\section*{Translational entropy of a solute: liberation term and free volume}

\paragraph{On the premises.}
A solution of $N$ solute molecules and $N_s$ solvent molecules fills a volume $V$ at temperature $T$. The number densities are $\rho=N/V$ and $\rho_s=N_s/V$, the molar concentrations are $c=\rho/N_{\mathrm A}$ and $c_s=\rho_s/N_{\mathrm A}$, and $\beta=1/kT$, $R=N_{\mathrm A}k$. The symbols $\mu$, $W$ and $s$ refer to one molecule, and $G$ and $S$ to one mole. Four premises hold throughout.
\begin{enumerate}
\item The positions and orientations of the molecules obey classical statistics.
\item The intermolecular energy $U$ depends on positions and orientations, and not on momenta or internal states. Rotation, vibration and electronic states of a solute molecule then contribute a factor $q(T)$ that is the same in gas and solution. This factor includes the symmetry number, and the energies of all species are counted from a common zero.
\item The fluid is homogeneous, has periodic boundaries and is taken in the thermodynamic limit.
\item The gas with which the solution is compared is ideal.
\end{enumerate}
Hard cores and infinite dilution are added below, at the steps that need them.

\paragraph{On why the solvent does not enter the thermal wavelength.}
The Hamiltonian is a sum of kinetic energy and $U$, so the Boltzmann factor is a product and the momenta can be integrated at fixed positions. Each Cartesian component of the centre-of-mass momentum of a solute of mass $m$ gives
\begin{equation}
\frac1h\int_{-\infty}^{\infty}e^{-\beta p_x^2/2m}\,dp_x=\frac{\sqrt{2\pi mkT}}{h}\equiv\frac1\Lambda .
\label{eq:lambda}
\end{equation}
No property of $U$ appears in this integral. The canonical partition function is therefore
\begin{equation}
Q_N=C_s\,\frac{q^N}{N!\,\Lambda^{3N}}\,Z_N ,\qquad
Z_N=\int e^{-\beta U_N}\,d\Gamma_N .
\label{eq:Q}
\end{equation}
Here $d\Gamma_N$ runs over the positions and orientations of all solute and solvent molecules, with each orientational measure normalised to one. The factor $C_s$ collects the kinetic, internal and permutation factors of the solvent and does not depend on $N$.

\paragraph{On the step from $Q_N$ to the chemical potential.}
The chemical potential is the change of the Helmholtz energy $-kT\ln Q_N$ when one solute molecule is added at fixed $T$, $V$ and $N_s$:
\begin{equation}
\mu=-kT\ln\frac{Q_{N+1}}{Q_N}
=kT\ln\frac{(N+1)\Lambda^3}{q}-kT\ln\frac{Z_{N+1}}{Z_N}.
\label{eq:ratio}
\end{equation}
Write $U_{N+1}=U_N+\psi$, which defines the interaction energy $\psi$ of the added molecule with all the others; pairwise additivity is not required. Hold its centre of mass at $\mathbf r$ and integrate over all other coordinates. The result is $Z_N\langle e^{-\beta\psi}\rangle$, where the brackets denote the average over the system without the added molecule and over the orientation of that molecule. By homogeneity this average does not depend on $\mathbf r$, and the last integration gives a factor $V$:
\begin{equation}
\frac{Z_{N+1}}{Z_N}=V\,\langle e^{-\beta\psi}\rangle .
\label{eq:insert}
\end{equation}
In the thermodynamic limit $(N+1)/V$ becomes $\rho$, and we obtain Widom's insertion formula,
\begin{equation}
\mu=kT\ln(\rho\Lambda^3)-kT\ln q+\mu^*,\qquad
\mu^*=-kT\ln\langle e^{-\beta\psi}\rangle .
\label{eq:mu}
\end{equation}
In the ideal gas $\psi=0$ and $\mu^*=0$. Thus $\Delta G^*=N_{\mathrm A}\mu^*$ is the Gibbs energy of transfer from gas to solution at equal concentrations, the solvation free energy. Equating the chemical potentials of the two phases gives the equilibrium distribution
\begin{equation}
\frac{\rho_{\mathrm{soln}}}{\rho_{\mathrm{gas}}}=e^{-\beta\mu^*}.
\label{eq:partition}
\end{equation}
A value of $\Delta G^*$ is called complete below if it satisfies this relation, or equivalently if it contains the whole average in Eq.~\eqref{eq:mu}.

\paragraph{On the word ``liberation''.}
Suppose that the added molecule is pinned at one point. It has no translational momenta and no position integral, and its fixed place distinguishes it from the other solute molecules. The partition function is then $Q_{\mathrm{pin}}=Q_N\,q\,\langle e^{-\beta\psi}\rangle$. Releasing the molecule supplies $\Lambda^{-3}$ from the momenta, $V$ from the position and $1/(N+1)$ from indistinguishability. The free energy of release is
\begin{equation}
\mu_{\mathrm{lib}}=-kT\ln\frac{Q_{N+1}}{Q_{\mathrm{pin}}}=kT\ln(\rho\Lambda^3).
\label{eq:lib}
\end{equation}
The average of $e^{-\beta\psi}$ has cancelled. At equal $\rho$ and $T$ the liberation term is the same in gas and solution.

\paragraph{On why the whole volume appears in a crowded liquid.}
Translating the solute together with all its neighbours leaves $U$ unchanged, so every position of the solute in the vessel is equally probable. This is the origin of the factor $V$ in Eq.~\eqref{eq:insert}. The neighbours restrict the position of the solute relative to themselves. That restriction is expressed by the weight $e^{-\beta\psi}$, and hence it belongs to $\mu^*$.

\paragraph{On passing from free energy to entropy.}
The partial entropy is $s=-(\partial\mu/\partial T)$ at fixed pressure $p$ and fixed numbers of molecules. Equation~\eqref{eq:lambda} gives $d\ln\Lambda^3/dT=-3/(2T)$. At fixed pressure the density changes as $\partial\ln\rho/\partial T=-\alpha_p$, where $\alpha_p=V^{-1}(\partial V/\partial T)_p$ is the expansion coefficient of the phase. Differentiation of Eq.~\eqref{eq:lib} yields
\begin{equation}
s_{\mathrm{lib}}=k\left[\frac32-\ln(\rho\Lambda^3)+T\alpha_p\right].
\label{eq:slib}
\end{equation}
For the ideal gas $T\alpha_p=1$, and this is the Sackur--Tetrode entropy $k[5/2-\ln(\rho\Lambda^3)]$. At equal $\rho$ and $T$ the liberation entropy in solution therefore differs from that in the gas by $k(T\alpha_p-1)$. The difference comes from the thermal expansion along the path of differentiation. If the derivative is taken at fixed density, the term $T\alpha_p$ is absent and the two phases give the same value.

\paragraph{On what a free-volume factor adds.}
From here on the solute is infinitely dilute, so that averages are taken over the pure solvent. A free-volume model treats the solute as an ideal gas confined to a volume $V_f=N_sv_f$, where $v_f$ is a free volume per solvent molecule. Its solute partition function is $(qV_f/\Lambda^3)^N/N!$. The ratio in Eq.~\eqref{eq:ratio}, with $V_f/V=\rho_sv_f$, now gives
\begin{equation}
\mu_{\mathrm{fv}}=kT\ln\frac{N\Lambda^3}{qV_f}
=kT\ln(\rho\Lambda^3)-kT\ln q-kT\ln(\rho_sv_f).
\label{eq:fv}
\end{equation}
The liberation term has survived unchanged. Comparison with Eq.~\eqref{eq:mu} shows that the new term $-kT\ln(\rho_sv_f)$ stands in the place of $\mu^*$. Replacing $V$ by $V_f$ is thus a model of the solvation free energy. The next two steps identify the part of $\mu^*$ that it describes.

\paragraph{On the cavity work inside $\mu^*$.}
Let each solvent molecule have a hard spherical core of diameter $\sigma$, independent of temperature, and let the solute have a rigid hard core of any shape. Overlap of cores costs infinite energy. All other interactions are finite and otherwise arbitrary; those of the added molecule are denoted by $\psi_{\mathrm{soft}}$. Define $\chi=1$ if the solute core overlaps no solvent core, and $\chi=0$ otherwise. Then $e^{-\beta\psi}=\chi\,e^{-\beta\psi_{\mathrm{soft}}}$, and
\begin{equation}
\langle e^{-\beta\psi}\rangle=P\,\langle e^{-\beta\psi_{\mathrm{soft}}}\rangle_{\mathrm{cav}},\qquad
P=\langle\chi\rangle,\qquad
\langle X\rangle_{\mathrm{cav}}=\frac{\langle\chi X\rangle}{P}.
\label{eq:factor}
\end{equation}
The number $P$, taken to be positive, is the probability that the solvent leaves room for the core at a chosen place. By homogeneity it is also the mean fraction of the volume that is accessible to the solute. Taking logarithms gives
\begin{equation}
\mu^*=W_{\mathrm{cav}}+\mu_{\mathrm{soft}},\qquad
W_{\mathrm{cav}}=-kT\ln P,\qquad
\mu_{\mathrm{soft}}=-kT\ln\langle e^{-\beta\psi_{\mathrm{soft}}}\rangle_{\mathrm{cav}} .
\label{eq:split}
\end{equation}
Here $W_{\mathrm{cav}}$ is the reversible work of making the cavity, and $\mu_{\mathrm{soft}}$ is that of switching on the remaining interactions afterwards.

\paragraph{On why the point solute needs no theory of the liquid.}
Shrink the solute core to a point at $\mathbf r$. It is excluded when it lies within $\sigma/2$ of a solvent centre $\mathbf r_j$. Two solvent cores cannot overlap, so the point lies inside at most one of them. With the unit step function $\Theta$, its indicator is therefore
\begin{equation}
\chi_0=1-\sum_{j=1}^{N_s}\Theta\!\left(\frac\sigma2-|\mathbf r-\mathbf r_j|\right),
\end{equation}
with no terms for pairs or larger groups. The average of a sum of one-body terms is fixed by the one-body density, which is the constant $\rho_s$:
\begin{equation}
P_0=\langle\chi_0\rangle=1-\rho_s\int_0^{\sigma/2}4\pi r^2\,dr=1-\eta,\qquad
\eta=\frac{\pi}{6}\rho_s\sigma^3 .
\label{eq:P0}
\end{equation}
This holds whatever the attractions between the solvent molecules may be. Now define the free volume as the volume per solvent molecule that the cores leave uncovered,
\begin{equation}
v_f=\frac1{\rho_s}-\frac{\pi\sigma^3}{6}.
\label{eq:vf}
\end{equation}
Then $\rho_sv_f=1-\eta$, and the cavity work of the point is
\begin{equation}
W_0=-kT\ln(1-\eta)=-kT\ln(\rho_sv_f).
\label{eq:W0}
\end{equation}
With the definition \eqref{eq:vf}, the free-volume term of Eq.~\eqref{eq:fv} is identical to the cavity work of a point solute. Its entropy follows from $\partial\eta/\partial T=-\alpha_p\eta$ at fixed pressure:
\begin{equation}
s_0=-\left(\frac{\partial W_0}{\partial T}\right)_p
=k\left[\ln(1-\eta)+\frac{T\alpha_p\,\eta}{1-\eta}\right].
\label{eq:s0}
\end{equation}
At fixed density the second term is absent, and $W_0$ is then purely entropic.

\paragraph{On the double count.}
Return to a core of finite size and mark one point in it. If the core overlaps no solvent molecule, neither does the marked point. Hence $\chi\le\chi_0$ in every configuration, and $P\le P_0$. The ratio $P/P_0$ is the probability that the whole core fits, given that the point does. Equation~\eqref{eq:split} becomes
\begin{equation}
\mu^*=W_0+W_{\mathrm{grow}}+\mu_{\mathrm{soft}},\qquad
W_{\mathrm{grow}}=-kT\ln\frac{P}{P_0}\ge0 .
\label{eq:three}
\end{equation}
Inserting this into Eq.~\eqref{eq:mu} gives two equivalent forms of the chemical potential:
\begin{equation}
\mu=kT\ln\frac{\rho\Lambda^3}{q}+\mu^*
=kT\ln\frac{\rho\Lambda^3}{q\,\rho_sv_f}+\left(\mu^*-W_0\right).
\label{eq:result}
\end{equation}
The free-volume factor may be placed in the translational term, provided that $W_0$ is removed from the solvation term. Combining the factor with a complete $\Delta G^*$ gives $\mu+W_0$ in place of $\mu$: the point-cavity work is counted twice, and so is its entropy $s_0$. The distribution ratio \eqref{eq:partition} then comes out multiplied by $1-\eta$.

Another definition of $v_f$ does not remove the difficulty. If $v_f=P/\rho_s$ is the volume accessible to the actual solute core, the free-volume term equals all of $W_{\mathrm{cav}}$, and all of it is counted twice. More generally, Eq.~\eqref{eq:mu} already gives the whole of $\mu$, so any added term with $\rho_sv_f\ne1$ displaces the chemical potential from its value.

\paragraph{On seeing the factor appear once in a solved partition function.}
Take $n$ labelled hard rods of total length $\ell$ on a ring of circumference $L$, with no other interactions. The position of the first rod gives a factor $L$, and the others can be arranged in $(n-1)!$ orders. For each order there are $n-1$ independent non-negative gaps whose sum is at most $L-\ell$; they span a volume $(L-\ell)^{n-1}/(n-1)!$. The configuration integral is therefore $L(L-\ell)^{n-1}$.

Let $N_s$ solvent rods of length $b$ leave the free length $L_f=L-N_sb=N_sv_f$, where now $\rho_s=N_s/L$ and $v_f=1/\rho_s-b$. Add a solute rod of length $a<L_f$. Equation~\eqref{eq:insert}, with $L$ for $V$, gives
\begin{equation}
\langle e^{-\beta\psi}\rangle=\frac1L\,\frac{L(L_f-a)^{N_s}}{L\,L_f^{N_s-1}}
=\frac{L_f}{L}\left(1-\frac{a}{N_sv_f}\right)^{N_s}.
\end{equation}
As $N_s\to\infty$ at fixed density, the last factor tends to $e^{-a/v_f}$, so that
\begin{equation}
\mu^*=-kT\ln(\rho_sv_f)+kT\,\frac{a}{v_f}.
\label{eq:rods}
\end{equation}
This is Eq.~\eqref{eq:three} with every term explicit. The free-volume term occurs once, inside $\mu^*$, and the growth term vanishes for a point.

\paragraph{On evaluating the gas formula at the density of the liquid.}
Choose a standard concentration $c^\circ$, with $\rho^\circ=N_{\mathrm A}c^\circ$. At infinite dilution $\mu^*$ does not depend on $c$, and Eq.~\eqref{eq:mu} reads
\begin{equation}
\mu=\mu^\circ+kT\ln\frac{c}{c^\circ},\qquad
\mu^\circ=kT\ln\frac{\rho^\circ\Lambda^3}{q}+\mu^* .
\label{eq:standard}
\end{equation}
An ideal gas has the number density of the solvent at the pressure
\begin{equation}
p_{\mathrm m}=\rho_skT=c_sRT .
\label{eq:pm}
\end{equation}
Evaluating the translational term at $p_{\mathrm m}$ amounts to replacing $c^\circ$ by $c_s$. This adds $kT\ln(c_s/c^\circ)$ to $\mu^\circ$ and subtracts $k\ln(c_s/c^\circ)$ from the Sackur--Tetrode entropy. The concentration term of Eq.~\eqref{eq:standard} changes by the opposite amount, and $\mu$ stays the same. The shift contains no $\psi$ and would be present for a solute that did not interact at all. It is a change of standard state, to the mole-fraction scale, because $c/c_s$ is the mole fraction at infinite dilution.

\paragraph{On why these terms survive in a dimerisation.}
Treat monomer (1) and dimer (2) as distinct species, each obeying the premises. Since $m_2=2m_1$, we have $\Lambda_2^3=\Lambda_1^3/2^{3/2}$. The equilibrium condition $\mu_2=2\mu_1$ and Eq.~\eqref{eq:standard} give
\begin{equation}
K=\frac{c_2\,c^\circ}{c_1^2}=e^{-\Delta G^\circ/RT},\qquad
\Delta G^\circ=\Delta G^\circ_{\mathrm{gas}}+\Delta G_2^*-2\Delta G_1^*,
\label{eq:K}
\end{equation}
where
\begin{equation}
\Delta G^\circ_{\mathrm{gas}}=\Delta G_{\mathrm{lib}}-RT\ln\frac{q_2}{q_1^2},\qquad
\Delta G_{\mathrm{lib}}=-RT\ln\!\left(2^{3/2}\rho^\circ\Lambda_1^3\right).
\label{eq:Glib}
\end{equation}
The liberation cost $\Delta G_{\mathrm{lib}}$ of joining two molecules is common to both phases. By Eq.~\eqref{eq:slib} the corresponding entropy is
\begin{equation}
\Delta S_{\mathrm{lib}}=R\left[\ln\!\left(2^{3/2}\rho^\circ\Lambda_1^3\right)-\frac32-T\alpha_p\right].
\label{eq:Slib}
\end{equation}
A gas-phase value $\Delta G^{p}_{\mathrm{gas}}$ referred to a pressure $p^\circ$ belongs to the concentration $p^\circ/RT$. The dependence of Eq.~\eqref{eq:Glib} on $\rho^\circ$ converts it according to
\begin{equation}
\Delta G^\circ_{\mathrm{gas}}=\Delta G^{p}_{\mathrm{gas}}-RT\ln\frac{c^\circ RT}{p^\circ}.
\label{eq:convert}
\end{equation}

A term $\delta$ added to the standard chemical potential of each species changes $\Delta G^\circ$ by $N_{\mathrm A}(\delta-2\delta)=-N_{\mathrm A}\delta$ and multiplies $K$ by $e^{\beta\delta}$. The double count has $\delta=W_0$, and density matching has $\delta=kT\ln(c_s/c^\circ)$. They give, respectively,
\begin{equation}
K_{\mathrm{double}}=\frac{K}{1-\eta},\qquad
K_{\mathrm m}=K\,\frac{c_s}{c^\circ}=\frac{c_2\,c_s}{c_1^2}.
\label{eq:errors}
\end{equation}
The first is an error. The second is the correct constant on the mole-fraction scale, and it becomes an error if it is read as $c_2c^\circ/c_1^2$.

To turn a constant into a composition, fix the total concentration $c_t=c_1+2c_2$ and put $u=c_1/c_t$ and $y=Kc_t/c^\circ$. The mass balance becomes $u+2yu^2=1$. Its positive root gives the fraction of molecules bound in dimers,
\begin{equation}
f=1-u=1-\frac{2}{1+\sqrt{1+8y}} .
\label{eq:f}
\end{equation}

\paragraph{On the numbers: a model of acetic acid in cyclohexane.}
Take $T=298.15$~K, a monomer mass of $60.05$~amu, $c^\circ=1$~mol/L, $p^\circ=1$~atm and $c_t=0.001$~mol/L, and treat the solution as infinitely dilute. The solvent is represented by assumed parameters: $c_s=9$~mol/L, $\sigma=0.56$~nm and $\alpha_p=0.0012$~K$^{-1}$. For the acid we assume $\Delta G^{p}_{\mathrm{gas}}=-17$~kJ/mol and the complete solvation free energies $\Delta G_1^*=-10$~kJ/mol and $\Delta G_2^*=-15$~kJ/mol. Results that use these parameters belong to the model.

The monomer has $\Lambda_1=0.0130$~nm and $\ln(\rho^\circ\Lambda_1^3)=-13.52$. The liberation cost of dimerisation is $\Delta G_{\mathrm{lib}}=30.9$~kJ/mol in either phase. Equation~\eqref{eq:Slib} gives $\Delta S_{\mathrm{lib}}=-124.6$~J/(mol~K) in the gas and $-119.3$~J/(mol~K) in the model solvent; the difference is the expansion term $R(1-T\alpha_p)$.

The solvent has $\eta=0.498$ and $v_f=0.0926$~nm$^3$. The point-cavity work is $N_{\mathrm A}W_0=1.71$~kJ/mol, with the entropy $N_{\mathrm A}s_0=-2.78$~J/(mol~K), and both are already contained in the solvation terms of each species. The density-matching pressure is $p_{\mathrm m}=220$~atm, and the associated shift is $RT\ln(c_s/c^\circ)=5.45$~kJ/mol. Equations~\eqref{eq:K} and \eqref{eq:convert}--\eqref{eq:f} give the following values, with each constant read on the $c^\circ$ scale.

\begin{center}
\begin{tabular}{lccc}
\hline
Treatment & $\Delta G^\circ$ (kJ/mol) & $K$ & $f$ \\
\hline
Ideal gas & $-24.9$ & $2.33 \times 10^{4}$ & $0.864$ \\
Solution, Eq.~\eqref{eq:K} & $-19.9$ & $3100$ & $0.671$ \\
Solution, $W_0$ counted twice & $-21.6$ & $6170$ & $0.753$ \\
Solution, $K_{\mathrm m}$ read as $K$ & $-25.4$ & $2.79 \times 10^{4}$ & $0.875$ \\
\hline
\end{tabular}
\end{center}

The second row is the equilibrium of the model solution. The double count overstates its constant by a factor of $1.99$, and the misread standard state by a factor of $9$. If the free-volume factor is used as in the second form of Eq.~\eqref{eq:result}, the solvation terms must be reduced to $-11.7$~kJ/mol for the monomer and $-16.7$~kJ/mol for the dimer, and the calculation returns $\Delta G^\circ=-19.9$~kJ/mol and $f=0.671$, the values of the second row.

How far do the two errors move the predicted composition at other concentrations? The plot shows $f$ from Eq.~\eqref{eq:f} against $c_t$ for the four treatments of the table, at $T=298.15$~K and with the same model parameters. Since $f$ depends only on $Kc_t/c^\circ$, each error shifts the correct curve to lower concentrations without changing its shape: the double count by a factor of $1.99$, and the misread standard state by a factor of $9$, which in this model carries it slightly past the gas curve and hides the weakening of dimerisation by the solvent.

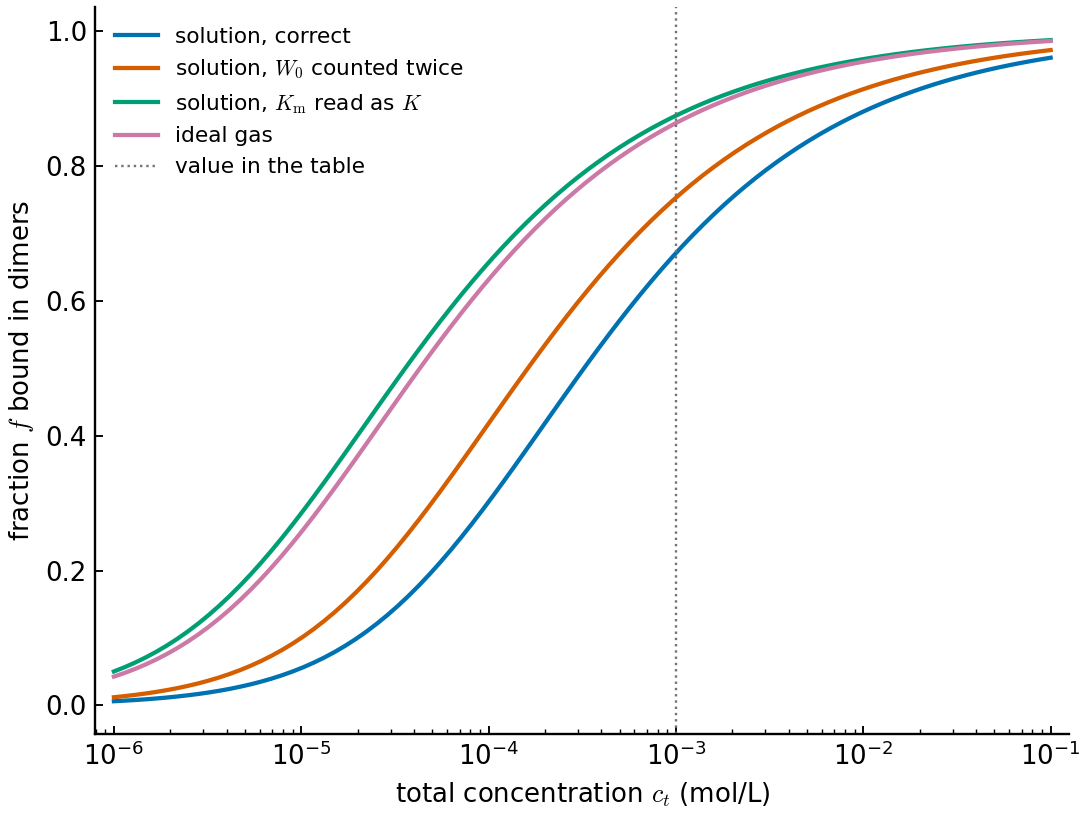

